Dear Johanna,

When polishing thins a wire, its resistance rises, but its sidewalls shrink too, and with them the capacitance to the neighbouring wires. For fixed width and spacing the two effects combine to

d ln(RC)/d ln t = −Cg/(Cg + Cc),

where t is the metal thickness, R the resistance of the wire, Cg its capacitance to ground and Cc its coupling capacitance to both neighbours together. Below I derive this from stated premises, extend it to a finite loss of metal, and show which part of your surface profile enters which term.

1. Geometry and premises

The wire has length L, width w and vertical sidewalls. It belongs to a periodic array of identical parallel wires with edge-to-edge spacing s. A grounded plane lies a distance h below the bottom faces, and there is no conductor above. An insulator of permittivity ε fills the space around the wires. The quantities L, w, s, h, ε and the metal resistivity ρ do not depend on t.

Polishing removes material from the top. Erosion e is the lowering of the oxide surface in the array, measured from the intended level. Dishing d is the further recess of the metal below that lowered oxide surface, averaged over the width of the wire. With t₀ the intended thickness, the mean metal thickness is

t = t₀ − e − d.   (1)

Until section 6 the top face is taken as flat, so that the thickness at the sidewall is also t. All wires in the array lose the same height, and the loss is uniform along L.

2. Resistance

Let the current density be uniform over the cross-section. A voltage U along the wire produces the field U/L and the current density U/(ρL). Multiplying by the area wt gives the current, and dividing U by that current gives

R = ρL/(wt).   (2)

Hence ln R = −ln t + constant, and d ln R/d ln t = −1.

3. Capacitance

I use the parallel-plate model: the field is uniform between facing surfaces and zero elsewhere. The bottom face, of area wL, faces the plane at distance h. Each of the two sidewalls, of area tL, faces a neighbour at distance s. If the wire is at potential v and the neighbours are at v₁ and v₂, the charge on a length L of uniform potential is

Q = εwL v/h + εtL (v − v₁)/s + εtL (v − v₂)/s.

Let the neighbours be held at constant potentials while the wire switches. Then the capacitance that the driver has to charge is

C = dQ/dv = Cg + Cc,  with  Cg = εwL/h  and  Cc = 2εtL/s.   (3)

The bottom face stays where it is when the top is polished, so Cg does not depend on t. The facing sidewall area is proportional to t, and so is Cc.

4. Why the product RC measures the delay

Let r = R/L and c = C/L be the resistance and capacitance per unit length. Write θ for time, since t is taken. I leave out inductance and leakage, connect an ideal voltage source at x = 0, and leave the end x = L open without a load.

Ohm's law for a short piece of wire gives the current i = −(1/r) ∂v/∂x. Conservation of charge gives ∂i/∂x = −c ∂v/∂θ. Eliminating i gives

∂²v/∂x² = rc ∂v/∂θ.   (4)

The wire starts at v = 0, and the source steps to V₀ at θ = 0. At the open end i = 0, so ∂v/∂x = 0 there.

Now measure position by ξ = x/L and time by η = θ/(RC). Since RC = rcL², equation (4) becomes ∂²v/∂ξ² = ∂v/∂η. The boundary and initial conditions contain no parameter except V₀, which scales v as a whole. The far end therefore reaches a chosen fraction of V₀ at a fixed value of η. The corresponding time is a pure number times RC, and this number does not depend on t.

For a definite delay, take the area between the final and the actual normalised voltage at the far end:

T = ∫₀^∞ [1 − v(L,θ)/V₀] dθ.

To evaluate it, set u = 1 − v/V₀ and M(x) = ∫₀^∞ u(x,θ) dθ. The function u obeys the same equation (4). It is a sum of modes sin[(2n + 1)πx/(2L)], n = 0, 1, 2, …, which decay at the rates (2n + 1)²π²/(4RC), so u tends to zero and the integral converges. Integrating the equation for u over time gives

M″(x) = rc [u(x,∞) − u(x,0)] = −rc.

At the source u = 0 for θ > 0, so M(0) = 0. At the open end M′(L) = 0. One integration gives M′(x) = rc(L − x), and a second gives M(x) = rc(Lx − x²/2). At x = L,

T = rcL²/2 = RC/2.   (5)

The constant factor 1/2 drops out of every logarithmic derivative and every ratio of delays below.

5. The compensation, for small and for finite losses

Take the logarithm of the product and differentiate:

d ln(RC)/d ln t = d ln R/d ln t + d ln C/d ln t.

The first term is −1 by equation (2). For the second, Cg is constant and Cc is proportional to t, so t dC/dt = Cc and

d ln C/d ln t = (t/C) dC/dt = Cc/(Cg + Cc).

The sum is

d ln(RC)/d ln t = −1 + Cc/(Cg + Cc) = −Cg/(Cg + Cc).   (6)

With Cg and Cc both positive, this lies between −1 and 0. Thinning raises the delay, but by a smaller fraction than it raises the resistance. The coupling cancels a part of the penalty and cannot reverse it.

The product itself shows the reason. It is the sum R Cg + R Cc. In the second term the thickness cancels, because R varies as 1/t and Cc as t. The first term varies as 1/t and carries the whole change.

Inserting the capacitances (3) into equation (6) gives the form that a layout tool can use:

d ln(RC)/d ln t = −ws/(ws + 2th).   (7)

The permittivity and the resistivity have dropped out. At given t and h, a larger width or a larger spacing brings the value closer to −1, so the delay then responds more strongly to a given fractional loss of thickness.

The derivative itself changes with thickness. Differentiating equation (6) once more gives

d/d ln t [−Cg/(Cg + Cc)] = Cg Cc/(Cg + Cc)²,

which is positive. As t falls, the derivative therefore moves towards −1: the sidewalls that provide the compensation are being removed.

For a finite loss no expansion is needed. Let the index 0 mark values at the intended thickness, and define the ground share

g = Cg/(Cg + Cc₀).

Then R/R₀ = t₀/t and C/C₀ = g + (1 − g)t/t₀. Multiplying the two gives

RC/(R₀C₀) = g t₀/t + 1 − g.

Subtracting 1 from both sides, and using t₀/t = R/R₀, gives

RC/(R₀C₀) − 1 = g (R/R₀ − 1).   (8)

Within the premises, the fractional rise in delay is the fractional rise in resistance times the ground share at the intended thickness, for any loss that leaves t positive. If you measure line resistance after polishing, equation (8) turns its relative rise directly into a relative rise in delay.

With the fractional loss δ = (t₀ − t)/t₀, the resistance rises by the fraction δ/(1 − δ). Equation (6), applied as a linear estimate from t₀, gives gδ for the rise in delay, whereas equation (8) gives gδ/(1 − δ). The linear estimate is thus too small by the factor 1 − δ.

The state of the neighbours matters as well. Suppose that every second wire rises from 0 to V₀ while the wires between them fall from V₀ to 0, all with the same kind of source. The choice v₁ = v₂ = V₀ − v at each position then satisfies the equations and conditions of every wire. The voltage across each sidewall gap changes by twice the change in v, so Cc is replaced by 2Cc. The derivative becomes −Cg/(Cg + 2Cc), with Cc still given by equation (3). The relative response to thinning is weaker, while the delay itself is longer because the effective capacitance is larger.

6. A dished top face

Dishing can leave a bowl instead of a flat face, and then one thickness no longer describes the wire. Let the local thickness be τ(y), with y running across the width. At equal field along the wire, strips of width dy carry currents proportional to τ(y) dy. Their sum is proportional to w times the width-averaged thickness, so R = ρL/(wt) still holds with the mean thickness t of equation (1).

The coupling depends on the height of the facing sidewalls, which I call t_s. In the same parallel-plate model, Cc = 2εt_sL/s. The ground capacitance belongs to the bottom face and is unchanged. Therefore

d ln(RC) = −d ln t + [Cc/(Cg + Cc)] d ln t_s,   (9)

and for a finite loss

RC/(R₀C₀) = (t₀/t) [g + (1 − g)t_s/t₀].   (10)

For a flat top t_s = t, and equations (9) and (10) reduce to (6) and (8). If the edges of the bowl stay level with the eroded oxide, then t_s = t₀ − e. Erosion then lowers both thicknesses and is partly compensated. Dishing lowers the mean thickness alone, so it raises the resistance without reducing the coupling.

From your profile scans I therefore need two numbers: the mean metal height across the wire and the metal height at its edges.

7. A wide global wire

Take a model of a wide global copper wire in silicon dioxide, with w = 2000 nm, s = 800 nm, t₀ = 1000 nm, h = 1200 nm and L = 2 cm. Let erosion be e = 60 nm and mean dishing d = 40 nm. For the absolute delays I use an assumed resistivity of 20 Ω nm and an assumed relative permittivity of 4. These delays belong to the model. The relative changes follow from the geometry alone. The neighbours are held at constant potentials.

The ground share is

g = ws/(ws + 2t₀h) = 0.400,

so the derivative at the intended thickness is −0.400. The remaining thickness is t = 900 nm, a fractional loss of 10 %.

The resistance rises from 200 Ω to 222 Ω, that is by 11.1 %. For a flat top, equation (8) gives a rise in delay of 4.44 %. The linear estimate gδ gives 4 %.

Now let the dishing be a parabolic bowl with edges level with the eroded oxide. A parabola that vanishes at both edges has a mean depth of two thirds of its peak depth, so the peak depth here is 3d/2 = 60 nm. The mean thickness, and with it the resistance, is the same as for the flat top. The sidewall height is t_s = 940 nm, and equation (10) gives a rise in delay of 7.11 %.

With T = RC/2 the cases compare as follows:

Intended thickness: 295 ps
Thinned, flat top: 308 ps
Thinned, bowl with level edges: 316 ps
Thinned, capacitance wrongly kept at C₀: 328 ps

The last line is what a prediction gives if it corrects the resistance alone. For the flat top, coupling removes the fraction 1 − g = 0.600 of that predicted increase. For the bowl it removes the fraction 0.360, because the sidewalls lose the eroded height but not the dished height.

The plot below shows the rise in delay, relative to the intended thickness, against the mean dishing d, with the erosion held at e = 60 nm and the other dimensions as above; the vertical line marks the wire just calculated. Without dishing the flat top and the bowl give the same delay. As d grows, the curve for the bowl climbs much more steeply than that for the flat top, almost in parallel with the prediction that corrects the resistance alone.

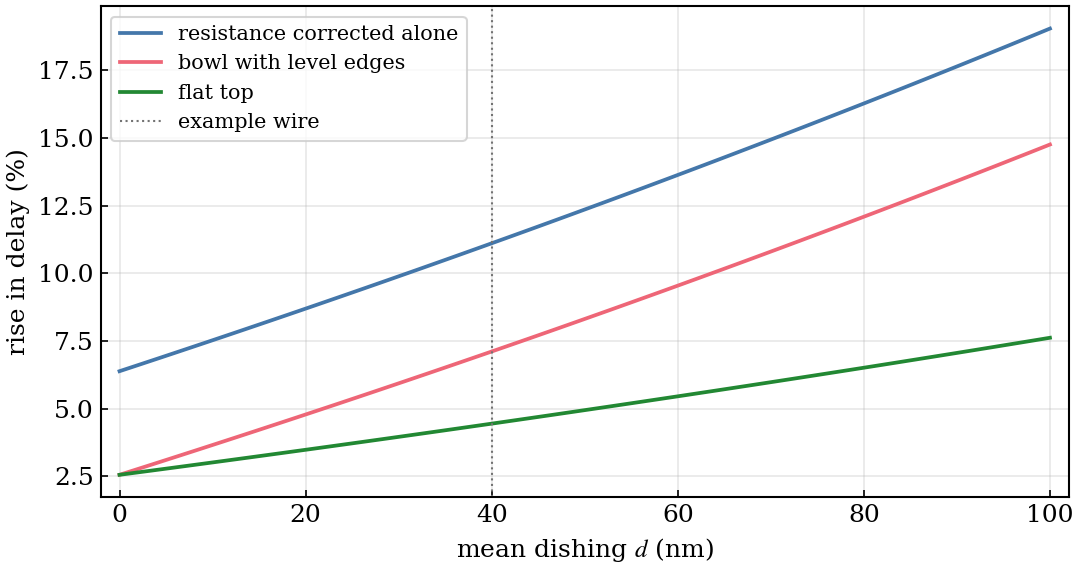

